Frequency shift in cantilever torque magnetometry: a model with three coordinates

A magnetic particle at the end of a cantilever adds stiffness when the field tries to hold its moment still while the beam turns its easy axis. For a single-domain particle of moment M and anisotropy field Bk, with the field B parallel to the moment, the easy axis and the resting beam, the general statement is

Δf/f₀ = M B Bk / [2 k Le² (B + Bk)], to first order in the added stiffness.

Here f₀ is the frequency without field, k is the stiffness of the mode referred to the tip deflection, and Le is the tip deflection divided by the tip slope in that mode. The model below has a closed solution for any added stiffness, so the first-order statement can be compared with it.

1. The model

A cobalt nanomagnet sits on the end of a soft silicon cantilever at 4 K. The beam has length L and bending rigidity EI, and its mass is set to zero. A point mass m at the tip, which includes the particle, carries all the inertia. The field is uniform, so it exerts a torque on the particle and no net force. Damping is left out.

Three coordinates describe the system, all in the bending plane:

x: deflection of the tip
β: slope of the tip, which is also the angle of the easy axis from the field
θ: angle of the moment from the field

The angles are small and are counted positive in the sense in which the tip slopes for positive x. The moment has fixed magnitude and sits at its energy minimum at each instant.

2. Energy of the beam

A massless beam carries no load between its ends, so its shape is a cubic in the distance z from the clamp. With zero deflection and slope at the clamp, and x and β at the tip,

w(z) = (3x − βL) z²/L² + (βL − 2x) z³/L³.

The bending energy is ½ EI ∫ (w″)² dz from 0 to L. Integrating and completing the square gives

U_beam = ½ k x² + (3/2) k Le² (β − x/Le)², with k = 3EI/L³ and Le = 2L/3.

With no torque at the tip, the second term is at its minimum, β = x/Le. Deflection divided by slope is then Le, as its definition requires. The second term acts as a torsion spring of stiffness 3kLe² that resists any other slope.

3. Energy of the magnet

The anisotropy field is defined by the anisotropy energy ½ M Bk sin²(θ − β). Adding the field energy −M B cos θ and expanding to second order in the angles gives, apart from a constant,

U_mag = ½ M B θ² + ½ M Bk (θ − β)².

The condition ∂U_mag/∂θ = 0 yields

θ = Bk β/(B + Bk).

Inserting this angle leaves

U_mag = ½ κ β², with κ = M B Bk/(B + Bk).

The same result reads 1/κ = 1/(M B) + 1/(M Bk). The field and the anisotropy are two torsion springs in series: one ties the moment to the field, the other ties the easy axis to the moment.

4. Closed solution

The slope β has no inertia, so it also follows its energy minimum:

β = 3kLe² (x/Le)/(3kLe² + κ).

This puts the beam's torsion spring 3kLe² in series with κ. The stiffness felt by the tip mass becomes

k_eff = k + 3kκ/(3kLe² + κ).

Define the dimensionless number

s = κ/(2kLe²) = M B Bk/[2kLe² (B + Bk)].

Since f = √(k_eff/m)/(2π), the model gives

f/f₀ = √[(3 + 8s)/(3 + 2s)].

This is exact for the quadratic energy and the premises of section 1.

5. Comparison with the general statement

For small s, the closed solution expands as

Δf/f₀ = s − (7/6) s² + …

The first term is the general statement. The second has two sources. The square root contributes −½ s², and the change in tip slope under the magnetic torque contributes −(2/3) s².

For large s, the two part ways. The general statement grows without bound, while the closed solution tends to f/f₀ = 2. In that limit the magnet holds the tip slope at zero, and the beam's stiffness rises from 3EI/L³ to 12EI/L³.

The comparison of the closed solution with the general statement is plotted here as Δf/f₀ against s, the only parameter on which either depends. The two curves run together at small s; as s grows, the closed solution falls below the straight line of the general statement and levels off towards Δf/f₀ = 1.

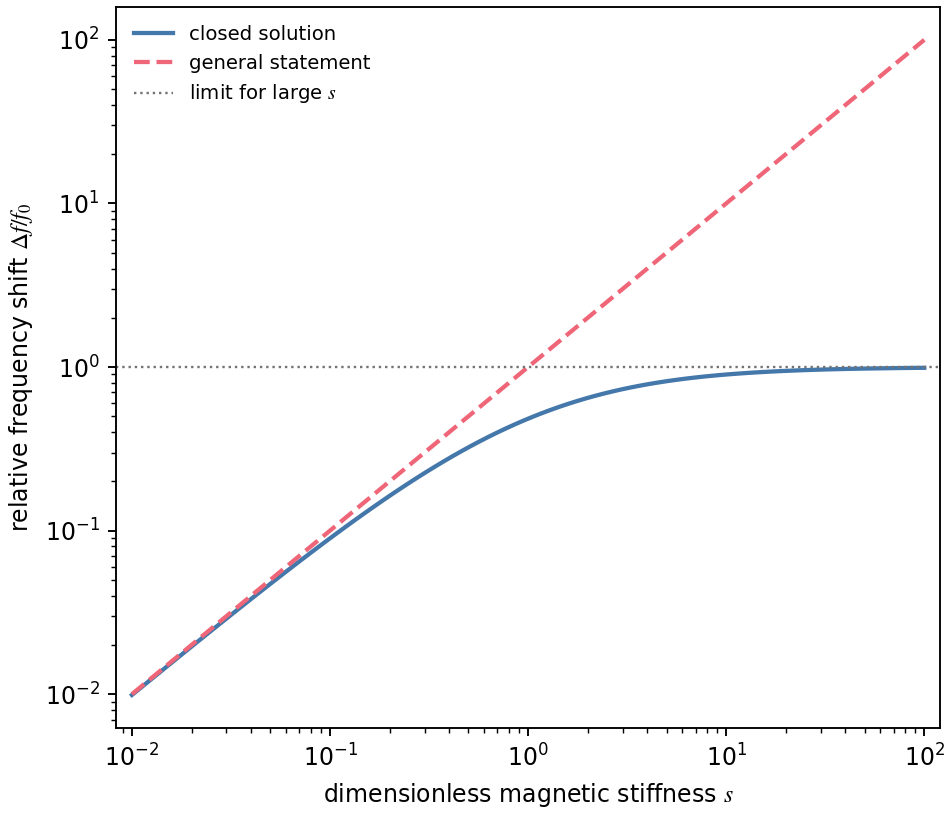

The first-order term does not depend on the cubic beam shape. Take any undamped linear beam with a single bending mode at frequency f₀. Let its kinetic energy be ½ m_eff (dx/dt)², where x is the tip deflection, and set k = m_eff (2πf₀)². By Rayleigh's principle, a small change of mode shape alters the frequency in second order. To first order, the old shape can therefore be kept, with β = x/Le. The added energy is ½ κ x²/Le², so the stiffness changes by κ/Le² and the relative frequency shift is κ/(2kLe²) = s.

6. Numbers for the cobalt and silicon model

The beam is 100 µm long, 3 µm wide and 100 nm thick, with its axis along a ⟨100⟩ direction of silicon. For uniaxial stress along this axis, Young's modulus is

E = (C11 − C12)(C11 + 2C12)/(C11 + C12).

The compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) have no stated temperature and are adopted here for the cold beam. They give E = 130 GPa. With width w_b and thickness t, I = w_b t³/12, and so

k = E w_b t³/(4L³) = 9.75 × 10⁻⁵ N/m.

The effective length is Le = 66.7 µm. An assumed tip mass of 1 × 10⁻¹² kg sets f₀ = 1570 Hz.

The particle contains 1 × 10⁷ atoms. The compiled spin moment of hcp cobalt, 1.57 μB per atom (Yuhao Fu 2018), is taken as the whole moment per atom, with all atoms aligned. This gives M = 1.46 × 10⁻¹⁶ J/T. The anisotropy field is an assumed Bk = 0.5 T. The shifts below are therefore those of the model.

At B = 1 T the steps are:

κ = M B Bk/(B + Bk) = 4.85 × 10⁻¹⁷ J/rad²
2kLe² = 8.67 × 10⁻¹³ J
s = 5.60 × 10⁻⁵
Δf from the closed solution = 0.0880 Hz

The general statement exceeds the closed solution by a fraction 6.5 × 10⁻⁵ of the shift, in agreement with the expansion's 7s/6.

The same calculation at other fields gives:

B (T) | κ (J/rad²) | s | Δf, closed solution (Hz)
0.1 | 1.21 × 10⁻¹⁷ | 1.40 × 10⁻⁵ | 0.0220
0.5 | 3.64 × 10⁻¹⁷ | 4.20 × 10⁻⁵ | 0.0660
2 | 5.82 × 10⁻¹⁷ | 6.72 × 10⁻⁵ | 0.106
8 | 6.85 × 10⁻¹⁷ | 7.90 × 10⁻⁵ | 0.124

For B much smaller than Bk, s approaches M B/(2kLe²): the easy axis carries the moment with it, and the field spring sets the stiffness. For B much larger than Bk, s approaches M Bk/(2kLe²): the field holds the moment, and the anisotropy spring sets the stiffness. At B = Bk, s is half of its high-field limit.

7. What the temperature does

Treat the moment angle as a classical variable in thermal equilibrium at temperature T, with kB the Boltzmann constant. Integrating the Boltzmann factor over θ gives

∫ exp(−U_mag/kBT) dθ = √{2πkBT/[M(B + Bk)]} · exp[−κβ²/(2kBT)].

The prefactor does not contain β. The thermal motion of the moment therefore leaves κ unchanged at fixed M, B and Bk.

The full quadratic energy also gives the size of the thermal angles. At 4 K and 1 T, the rms angle is 5.0 × 10⁻⁴ rad for the moment and 1.3 × 10⁻⁵ rad for the tip slope. Both are below one hundredth of a radian, consistent with the small-angle premise.

8. A field against the moment

If the field is reversed while the moment keeps its direction, B is replaced by −B in the energy. The moment has a minimum at fixed β for B < Bk, and

κ = −M B Bk/(Bk − B).

The added stiffness is negative, so the frequency falls. As B rises from zero towards Bk, s runs from zero towards −∞ and passes −3/8 on the way. There k_eff vanishes, and the straight beam loses stability before B reaches Bk. At that point the first-order statement would still give f/f₀ = 5/8.

9. A beam with its own mass

Now remove the tip mass and give the same beam a uniform mass. Its fundamental mode follows from the lowest positive root of cos q cosh q = −1, which is q = 1.875. The mode shape gives Le = 0.726L. Its effective mass at the tip is one quarter of the beam mass, so k = q⁴EI/(4L³).

With the same particle and B = 1 T, the general statement gives s = 4.58 × 10⁻⁵. This is 0.817 times the value for the tip-loaded beam. The magnetic stiffness κ is the same in both cases; the mode enters through kLe².

10. Exercise: moment and anisotropy field from two readings

The general statement can be written as a straight line in 1/B:

f₀/Δf = (2kLe²/M)(1/B + 1/Bk).

Suppose the tip-loaded cantilever of section 6 carries another cobalt particle, with the total tip mass unchanged. Two made-up readings are Δf₁ = 0.04 Hz at B₁ = 0.2 T and Δf₂ = 0.09 Hz at B₂ = 1 T. Find Bk, M and the number of atoms.

Solution. Let ρ = Δf₂/Δf₁. Dividing the two line equations removes M:

1/Bk = (1/B₁ − ρ/B₂)/(ρ − 1).

This gives Bk = 0.455 T. The first reading then gives

M = 2kLe² (Δf₁/f₀)(1/B₁ + 1/Bk) = 1.59 × 10⁻¹⁶ J/T.

Division by the spin moment per atom used above yields 1.09 × 10⁷ atoms.